# Both stresses of an edge ring from one photoelastic map

## Problem

A free-edged circular wafer of diameter 300 mm and uniform thickness $h$ = 0.775 mm carries residual stress that varies in an edge ring. The stress is axisymmetric and plane: every component with a $z$ index vanishes, and the others do not depend on $z$. No body force acts. Tension is positive.

Light along the wafer normal gives the signed retardation

$$\Delta(r)=h\,(n_\theta-n_r)=C\,h\,Q(r),\qquad Q=\sigma_\theta-\sigma_r .$$

The model wafer has an assumed stress-optic coefficient $C$ = 2 × 10⁻¹¹ Pa⁻¹, the same for all directions in the wafer plane. The made-up map reads as follows:

- From the centre to $r=a$ = 135 mm, the reading is constant at 2 nm.
- From $r=a$ to the edge $r=R$, it changes linearly with $r$ and ends at −58 nm.
- Each reading is the true $\Delta(r)$ plus one unknown constant $\Delta_0$, the same at all radii.

Find:

1. the true $Q(r)$;
2. $\sigma_r(r)$ and $\sigma_\theta(r)$, with values in the core and in the ring;
3. the radius at which the hoop stress changes sign, and the hoop force on each side of it;
4. the error at $r$ = 10 mm if $\Delta_0$ is left in the map;
5. the error in the core if the map ends at $r_m$ = 148 mm and $\sigma_r$ is set to zero there.

## Solution, with comments beside each line

> **Line 1.** $\sigma_{r\theta}=0$, so the radial and hoop directions are the principal axes.

*Why symmetry alone does not settle this.* Rotational symmetry makes $\sigma_{r\theta}$ independent of $\theta$, but a twist also has that property. The free edge removes it. Take the annulus between $r$ and $R$. Its outer edge carries no traction, so the torque on its inner edge must vanish by itself. That torque has magnitude $2\pi r h\,|\sigma_{r\theta}|\cdot r$, hence $\sigma_{r\theta}=0$ at every $r>0$. The retardation therefore measures the difference of the two normal stresses, with no shear mixed in.

> **Line 2.** $\dfrac{d\sigma_r}{dr}=\dfrac{Q}{r}$.

*Where the $1/r$ comes from.* Cut out a small sector of radial length $dr$ and opening angle $d\theta$, and add the forces along its middle radius. The two curved faces contribute $h\,d\theta\,d(r\sigma_r)$; the product $r\sigma_r$ appears because the outer face is longer than the inner one. The two straight faces are tilted by $d\theta/2$ to either side, so the hoop stress pulls inwards with $2h\,dr\,\sigma_\theta\sin(d\theta/2)\to h\,dr\,d\theta\,\sigma_\theta$. Balance gives

$$\frac{d(r\sigma_r)}{dr}=\sigma_\theta .$$

Expanding the left side as $\sigma_r+r\,\sigma_r'$ and moving $\sigma_r$ to the right gives Line 2.

*What has not been used.* No elastic modulus, no strain and no history of the wafer enters. The step rests on force balance and on the stated symmetry of the stress.

> **Line 3.** $\sigma_r(r)=-\displaystyle\int_r^R\frac{Q(s)}{s}\,ds,\qquad \sigma_\theta(r)=\sigma_r(r)+Q(r)$.

*Why the integral starts at the edge.* Integrate Line 2 from $r$ to $R$:

$$\sigma_r(R)-\sigma_r(r)=\int_r^R\frac{Q(s)}{s}\,ds .$$

The free edge gives $\sigma_r(R)=0$, and the minus sign follows. Without this condition the map would leave a constant undetermined: adding the same number to $\sigma_r$ and $\sigma_\theta$ changes neither $Q$ nor Line 2.

*A check of the sign in Cartesian components.* Take $Q=kr^2$ with constant $k$. Line 3 gives $\sigma_r=k(r^2-R^2)/2$. Rotating the axes gives

$$\sigma_{xx}=\frac{k}{2}(x^2+y^2-R^2)+ky^2,\qquad \sigma_{xy}=-kxy .$$

Then $\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=kx-kx=0$, as equilibrium demands.

> **Line 4.** $Q(0)=0$.

*Why the centre has a say.* Approach the centre along the $x$ axis: $\sigma_r$ is $\sigma_{xx}$ and $\sigma_\theta$ is $\sigma_{yy}$. Approach it along the $y$ axis and the roles are exchanged. If the stress is continuous at the centre, axisymmetry requires $\sigma_{xx}(0)=\sigma_{yy}(0)$, so $Q\to0$.

*Why the converse needs more.* A vanishing $Q$ does not by itself make $\sigma_r$ finite. For $Q=Q_0/[1+\ln(R/r)]$, which tends to zero at the centre, Line 3 gives $\sigma_r=-Q_0\ln[1+\ln(R/r)]$, which diverges there. A sufficient condition is $|Q|\le Kr^p$ near the centre with some constants $K$ and $p>0$, because $s^{p-1}$ is integrable down to zero. The present ring satisfies it, since its true $Q$ vanishes throughout the core.

> **Part 1.** Subtract the centre reading, then divide by $Ch$.

*The centre as a zero mark.* By Line 4 the true retardation at the centre is zero, so the reading there is $\Delta_0$ = 2 nm. The true edge retardation is −58 nm − 2 nm = −60 nm, and

$Q_R=\Delta(R)/(Ch)$ = (−60 nm)/(2 × 10⁻¹¹ Pa⁻¹ × 0.775 mm) = −3.87 MPa.

The lengths cancel and the inverse pascal in the denominator leaves a stress. With the ring width $w=R-a$ = 15 mm,

$$Q(r)=\begin{cases}0, & r\le a,\\[2pt] Q_R\,\dfrac{r-a}{w}, & a\le r\le R.\end{cases}$$

> **Part 2.** In the ring, $\sigma_r(r)=-\dfrac{Q_R}{w}\left[(R-r)-a\ln\dfrac{R}{r}\right]$.

*The integral in full.* Since $(s-a)/s=1-a/s$, integration from $r$ to $R$ gives $(R-r)-a\ln(R/r)$. The bracket is a length, and division by $w$ leaves the unit of $Q_R$.

*The core is stressed although its map is blank.* For $r\le a$ the integrand vanishes between $r$ and $a$, so $\sigma_r$ keeps the value it has at $a$. As $Q=0$ there, the hoop stress equals it:

$$\sigma_r=\sigma_\theta=\sigma_0=-\frac{Q_R}{w}\left[w-a\ln\frac{R}{a}\right].$$

Here $a\ln(R/a)$ = 14.224 mm, and the bracket is 0.77633 mm. Hence

$\sigma_0$ = −(−3.87 MPa) × (0.776 mm)/(15 mm) = 0.200 MPa.

The core is under equal tension in all in-plane directions. Zero retardation means equal stresses, not absent ones.

| $r$ (mm) | $Q$ (MPa) | $\sigma_r$ (MPa) | $\sigma_\theta$ (MPa) |
|---|---|---|---|
| 0 to 135 | 0 | 0.200 | 0.200 |
| 140 | −1.29 | 0.177 | −1.11 |
| 145 | −2.58 | 0.109 | −2.47 |
| 150 | −3.87 | 0 | −3.87 |

*Why the core stress is much smaller than the edge stress.* Put $\varepsilon=w/R$, so that $a/w=(1-\varepsilon)/\varepsilon$. Expanding the logarithm for $0<\varepsilon<1$ gives

$$\sigma_0=-Q_R\sum_{n=1}^{\infty}\frac{\varepsilon^n}{n(n+1)}=-Q_R\left(\frac{\varepsilon}{2}+\frac{\varepsilon^2}{6}+\dots\right).$$

For this linear ramp, a narrow ring passes on a share of its edge stress that tends to half its relative width. The first term gives 0.194 MPa. All terms of the sum are positive, so stopping there underestimates the core tension.

> **Part 3.** $\sigma_\theta=0$ where $2r-a-R+a\ln(R/r)=0$.

*Why there is one root in the ring.* Adding $Q$ to the ring formula for $\sigma_r$ gives

$$\sigma_\theta(r)=\frac{Q_R}{w}\left[2r-a-R+a\ln\frac{R}{r}\right].$$

The bracket has the derivative $2-a/r$, which is at least 1 for $r\ge a$, so it rises steadily. At $r=a$ it equals $-[w-a\ln(R/a)]$, which is negative; at $r=R$ it equals $w$, which is positive. The single root is $r_0$ = 135.77 mm. The hoop stress is tensile inside this radius and compressive outside it.

The plot below shows both stresses in the ring and the outer part of the core, for $C$ = 2 × 10⁻¹¹ Pa⁻¹ and $h$ = 0.775 mm. They coincide in the core and separate at $r=a$ = 135 mm: the radial stress stays tensile and falls gently to zero at the edge, while the hoop stress crosses zero at $r_0$ and drops to −3.87 MPa.

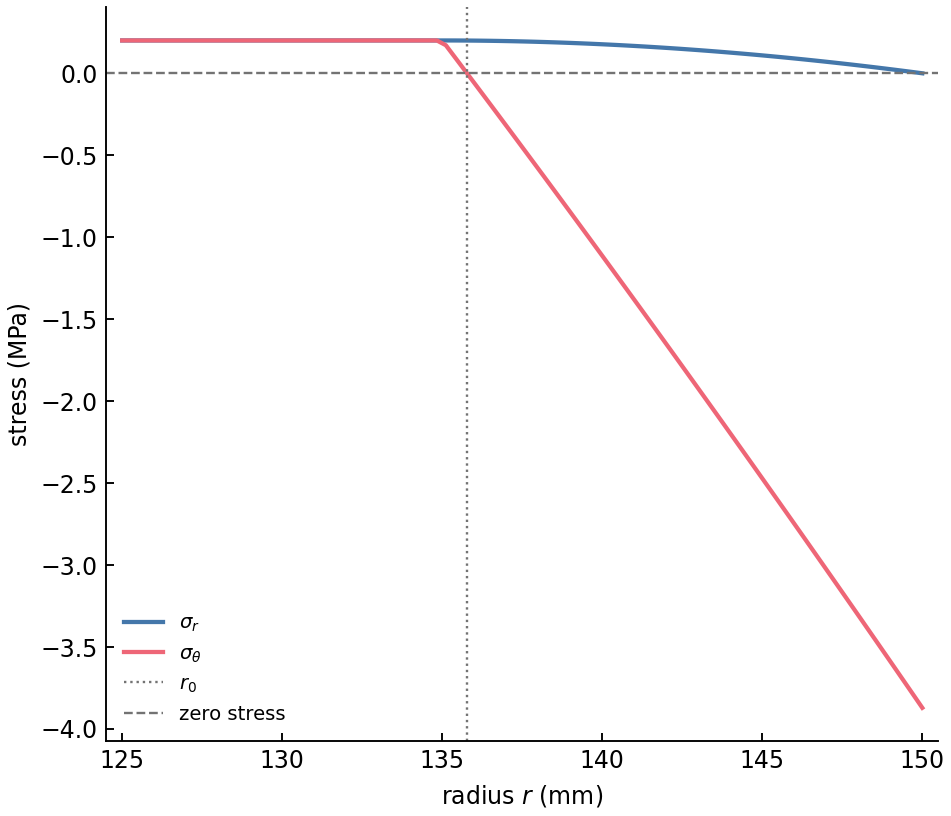

*The hoop forces balance.* Cut the wafer along one radius. The relation $d(r\sigma_r)/dr=\sigma_\theta$ from Line 2 integrates at once:

$$F=h\int_0^{r_0}\sigma_\theta\,dr=h\,r_0\,\sigma_r(r_0),\qquad h\int_{r_0}^{R}\sigma_\theta\,dr=-h\,r_0\,\sigma_r(r_0).$$

The lower limit gives nothing because $\sigma_r$ is finite at the centre, and the upper limit gives nothing because the edge is free. With $\sigma_r(r_0)$ = 0.200 MPa,

$F$ = 0.775 mm × 136 mm × 0.200 MPa = 21.0 N.

The unit follows from 1 MPa = 1 N/mm². A weak tension over a long cut balances a strong compression over a short one.

> **Part 4.** A constant error $b$ in $Q$ adds $-b\ln(R/r)$ to $\sigma_r$.

*How a small offset grows inwards.* Line 3 is linear, so the error can be integrated separately, and $\int_r^R ds/s=\ln(R/r)$. The uncorrected offset corresponds to $b=\Delta_0/(Ch)$ = 0.129 MPa. At $r$ = 10 mm it changes $\sigma_r$ by −0.349 MPa. The apparent radial stress there is −0.149 MPa instead of 0.200 MPa: the radial stress at this radius seems compressive, with the wrong sign. Towards the centre the error grows without bound, which is Line 4 seen from the other side.

> **Part 5.** Starting the integral at $r_m$ lowers $\sigma_r$ by $\sigma_r(r_m)$ at every $r\le r_m$.

*What the missing strip contains.* Split the integral in Line 3 at $r_m$. The part from $r_m$ to $R$ contributes $\sigma_r(r_m)$, and setting $\sigma_r(r_m)=0$ discards it. The ring formula gives $\sigma_r(r_m)$ = 0.0485 MPa, so the core tension would come out as 0.152 MPa. The loss is 24 percent of the true value, from a strip 2.0 mm wide. The hoop stress inside $r_m$ shifts by the same amount, because $Q$ there is unchanged.

**Result.** For the model wafer, the core carries an equal biaxial tension of 0.200 MPa, and the edge carries a hoop stress of −3.87 MPa with zero radial stress. Both values scale as $1/C$ with the assumed coefficient; the radius $r_0$ does not depend on it.